FIELD SHIFT OF A FIRST-ORDER TRANSITION: CLAUSIUS–CLAPEYRON IN A MAGNETIC OR ELECTRIC FIELD

1. Premises and conventions

• A closed sample of fixed composition can exist in two homogeneous phases, α and β. In zero field α is stable below the temperature T₀ and β above it.

• The pressure p is held fixed. Interface energy and misfit stress are set to zero.

• The magnetic field H is uniform and static. The sample is a needle or a thin film parallel to H, idealised to zero demagnetising factor. The field inside either phase then equals the applied field.

• Field variable: b = μ₀H, in tesla. It is not the induction inside the sample.

• U, S, M and G are the energy, entropy, magnetic moment along H and Gibbs potential of the sample, each divided by one fixed reference volume V₀. The same V₀ serves both phases, so differences compare equal amounts of matter. The relative volume is v = V/V₀.

• U leaves out the energy of the field without the sample and the interaction energy −bM with the field source.

• Δ means β minus α: ΔS = S_β − S_α, ΔM = M_β − M_α.

• Each phase has its own potential, G_α(T,b) and G_β(T,b), defined on both sides of the transition. For b ≥ 0 both are restrictions of functions that are twice continuously differentiable around (T₀, 0).

• A ferromagnetic phase is taken as a single domain along H for every b > 0. Its moment at b = 0 means the limit b → 0 from above.

• First order means ΔS ≠ 0 at the transition. The value at (T₀, 0) is ΔS₀.

2. The potential for fixed T, p and b

The reversible magnetic work on the sample is b dM, so the first and second laws give

dU = T dS − p dv + b dM.

The controlled variables are T, p and b. A Legendre transform replaces S, v and M by them:

G = U − TS + pv − bM.

Differentiate:

dG = dU − T dS − S dT + p dv + v dp − b dM − M db.

Insert dU. The terms in dS, dv and dM cancel:

dG = −S dT + v dp − M db.

At fixed pressure:

dG = −S dT − M db = −S dT − μ₀M dH.   (1)

Hence S = −(∂G/∂T)_b and M = −(∂G/∂b)_T. Equality of the mixed second derivatives gives the Maxwell relation

(∂S/∂b)_T = (∂M/∂T)_b.   (2)

3. The condition for coexistence

For any change at fixed T, p and b, the heat taken up is δQ = dU + p dv − b dM. The Clausius inequality is δQ ≤ T dS. Therefore

dG = dU − T dS + p dv − b dM ≤ 0,

and equilibrium is the minimum of G.

Let a fraction x of the matter be in β. Without interface energy, and with the same b in both phases,

G = (1 − x)G_α + xG_β = G_α + xΔG.

This is linear in x, so three cases follow:

• ΔG > 0: the minimum is at x = 0, phase α.
• ΔG < 0: the minimum is at x = 1, phase β.
• ΔG = 0: every x gives the same G, and the phases coexist.

The phase boundary T_t(b) is therefore defined by

ΔG(T_t(b), b) = 0, with T_t(0) = T₀.   (3)

Sign of ΔS₀: in zero field ΔG passes from positive to negative as T rises through T₀. So ∂ΔG/∂T = −ΔS₀ cannot be positive there. Since ΔS₀ ≠ 0, it follows that ΔS₀ > 0.

4. The slope of the boundary

Subtract (1) for α from (1) for β:

dΔG = −ΔS dT − ΔM db.

Because ∂ΔG/∂T = −ΔS ≠ 0, the implicit function theorem provides a differentiable curve T_t(b) near b = 0. Along this curve ΔG stays zero, hence

0 = −ΔS (dT_t/db) − ΔM,

dT_t/db = dT_t/d(μ₀H) = −ΔM/ΔS.   (4)

Both differences are taken on the boundary, at the same T and b.

Units: (A/m)/(J m⁻³ K⁻¹) = K/T, because 1 J = 1 A m² T.

Latent heat form: the heat absorbed in the reversible change α → β at fixed T, p and b is L = T_tΔS per reference volume. So dT_t/db = −T_tΔM/L.

Sign: with ΔS > 0 and ΔM > 0, T_t falls as b rises. The field lowers G_β relative to G_α, and β becomes stable at lower temperature. With ΔM < 0 the boundary rises.

5. The curvature of the boundary

The slope alone does not settle the case ΔM = 0 at b = 0. Write T′ = dT_t/db and T″ = d²T_t/db², and differentiate

ΔS T′ + ΔM = 0

once more along the boundary. Each difference depends on b directly and through T_t:

ΔS T″ + T′[(∂ΔS/∂b) + (∂ΔS/∂T)T′] + (∂ΔM/∂b) + (∂ΔM/∂T)T′ = 0.

By (2), ∂ΔS/∂b = ∂ΔM/∂T. Collect terms:

T″ = −[∂ΔM/∂b + 2T′ ∂ΔM/∂T + (T′)² ∂ΔS/∂T]/ΔS.   (5)

6. Two leading laws

Case A: magnetisation jump. Let ΔM tend to ΔM₀ ≠ 0 as b → 0 from above. Taylor's theorem with (4) gives

T_t(b) = T₀ − (ΔM₀/ΔS₀) b + O(b²).   (6)

The leading shift is linear in the field.

Reversed field: let G_α and G_β be unchanged when b → −b, with the ferromagnetic domain turned over. Then T_t(−b) = T_t(b), and b in (6) is replaced by |b|. The shift keeps its sign when the field is reversed.

Case B: two linear magnetic phases. Let M = χ(T)H = χ(T)b/μ₀ in each phase, with χ defined through the moment per reference volume. At b = 0:

• ΔM = 0, so T′ = 0 by (4);
• the second and third terms in (5) vanish with T′;
• ∂ΔM/∂b = Δχ/μ₀.

Thus T″(0) = −Δχ/(μ₀ΔS₀), with Δχ taken at T₀. Taylor's theorem gives

T_t − T₀ = −Δχ b²/(2μ₀ΔS₀) + o(b²) = −μ₀Δχ H²/(2ΔS₀) + o(H²).   (7)

The factor 1/2 comes from the growth of ΔM from zero in proportion to the field. The temperature dependence of χ and of ΔS does not enter at this order.

7. A closed boundary for constant coefficients

Now take a narrower model. ΔS at b = 0 has the value ΔS₀ at every temperature considered, and

ΔM = ΔM₀ + Δχ b/μ₀,

with ΔM₀ and Δχ independent of T. By (2), ΔS is then also independent of b.

Integrate dΔG from (T₀, 0), where ΔG = 0. First change T at b = 0:

ΔG(T, 0) = −ΔS₀(T − T₀).

Then raise the field at fixed T:

ΔG(T, b) = −ΔS₀(T − T₀) − ∫₀ᵇ (ΔM₀ + Δχ b₁/μ₀) db₁
= −ΔS₀(T − T₀) − ΔM₀b − Δχ b²/(2μ₀).   (8)

Set ΔG = 0 and solve for T:

T_t(b) = T₀ − [ΔM₀b + Δχ b²/(2μ₀)]/ΔS₀.   (9)

Within this model (9) has no remainder. It contains the linear law for Δχ = 0 and the quadratic law for ΔM₀ = 0. Since ΔS₀ > 0, α is stable below T_t(b) and β above it.

Transition field at fixed temperature. Let ΔM₀ > 0, hold the sample at T_h < T₀ and define q = ΔS₀(T₀ − T_h) > 0. Equation (8) with ΔG = 0 reads

Δχ b²/(2μ₀) + ΔM₀b − q = 0.

Let D = √(ΔM₀² + 2Δχ q/μ₀), with a positive radicand. For Δχ ≠ 0 the roots are b = (μ₀/Δχ)(−ΔM₀ ± D). The upper sign gives the first positive root: for Δχ < 0 the other root is larger, and for Δχ > 0 the other root is negative. Use (D − ΔM₀)(D + ΔM₀) = 2Δχ q/μ₀ to rewrite it:

b* = 2q/(ΔM₀ + D).   (10)

For Δχ = 0 this reduces to b* = q/ΔM₀, as the linear equation requires.

8. The electric counterpart

Replace the magnetic work by E dP, where P is the electric dipole moment along E per reference volume. Keep p fixed and take the geometry without a depolarising field, so that both phases feel the same E. U leaves out the energy of the field without the sample and the interaction energy −EP. The smoothness premises carry over with E in place of b, and a polar phase is a single domain along E. The potential G = U − TS + pv − EP then obeys

dG = −S dT − P dE.

Sections 3 to 5 hold with b → E and M → P:

dT_t/dE = −ΔP/ΔS.   (11)

A polarisation jump ΔP₀ gives the leading shift −ΔP₀E/ΔS₀ for E > 0. For two linear dielectric phases, P = ε₀χₑE, so ∂ΔP/∂E = ε₀Δχₑ, and (5) gives

T_t − T₀ = −ε₀Δχₑ E²/(2ΔS₀) + o(E²).   (12)

9. Numerical illustration: a model layer of the FeRh type

System: a magnetic layer in a memory stack, magnetised in its plane, as a model of the antiferromagnetic to ferromagnetic transition of FeRh. Phase α is antiferromagnetic, phase β ferromagnetic. The layer obeys the premises of sections 1 and 7. All its material parameters are assumed, and the results belong to the model.

Assumed parameters:

• zero-field transition temperature T₀ = 350 K
• entropy jump ΔS₀ = 1.2 × 10⁵ J m⁻³ K⁻¹
• moment of β at b → 0: 10⁶ A/m; that of α is zero, so this is ΔM₀
• linear susceptibility of α: χ_α = 0.002
• slope dM/dH of β in the field: χ_β = 0.001

Applied field: b = 3 T.

Step 1. Initial slope from (4):

−ΔM₀/ΔS₀ = −8.33 K/T.

Step 2. Contribution of the jump:

−ΔM₀b/ΔS₀ = -25.00 K.

Step 3. Contribution of the susceptibilities, with Δχ = χ_β − χ_α < 0:

−Δχ b²/(2μ₀ΔS₀) = +0.03 K.

Its magnitude is less than one hundredth of the jump term. It is positive because the moment of α grows faster with field than that of β, which reduces ΔM.

Step 4. Sum, from (9):

T_t − T₀ = -24.97 K,
T_t = 325.03 K.

Step 5. Switching at fixed temperature. Hold the layer at T_h = 340 K. Equation (8) gives

ΔG(T_h, 0) = 1.20 × 10⁶ J/m³,
ΔG(T_h, b) = −1.80 × 10⁶ J/m³.

The first value is positive and the second negative. The stable phase is antiferromagnetic without the field and ferromagnetic with it. Equation (10) places the equilibrium change at

b* = 1.20 T,

which lies below the applied field.

The phase boundary T_t(b) from (9) lies above the holding temperature T_h = 340 K at low field and below it at high field. Both are plotted against b up to 3 T, with ΔS₀, ΔM₀, χ_α and χ_β fixed at the assumed values above. They cross at b* = 1.20 T, where the stable phase at T_h changes from antiferromagnetic to ferromagnetic.

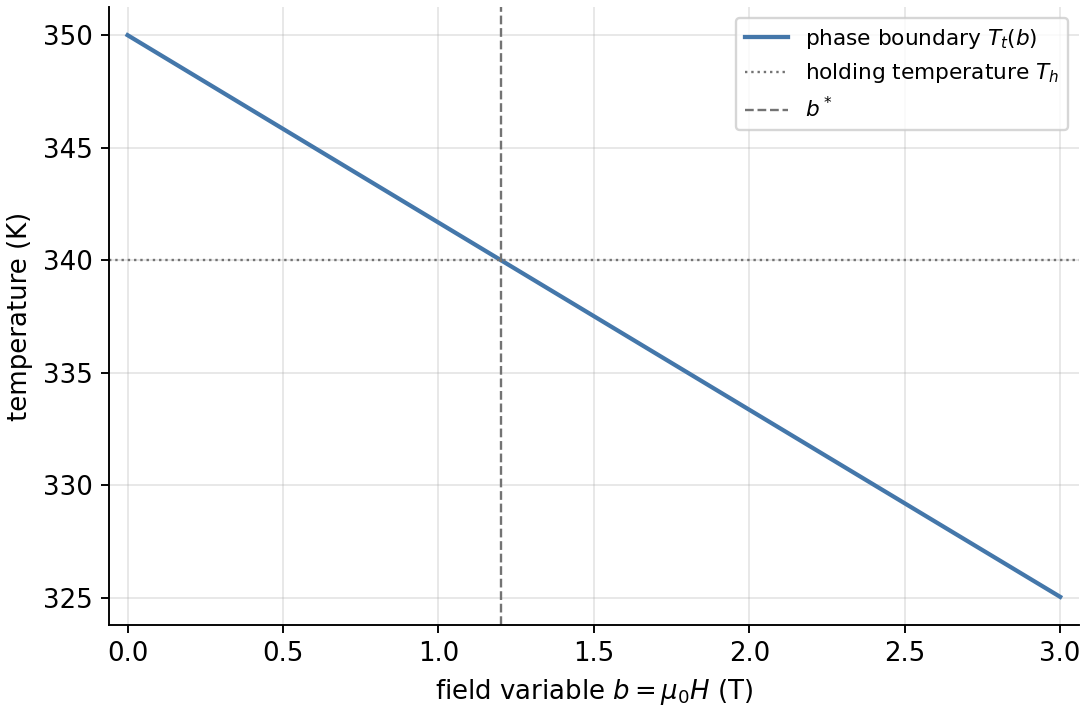

Result: in this model layer, a field of 3 T lowers the antiferromagnetic to ferromagnetic transition from 350 K to 325.03 K.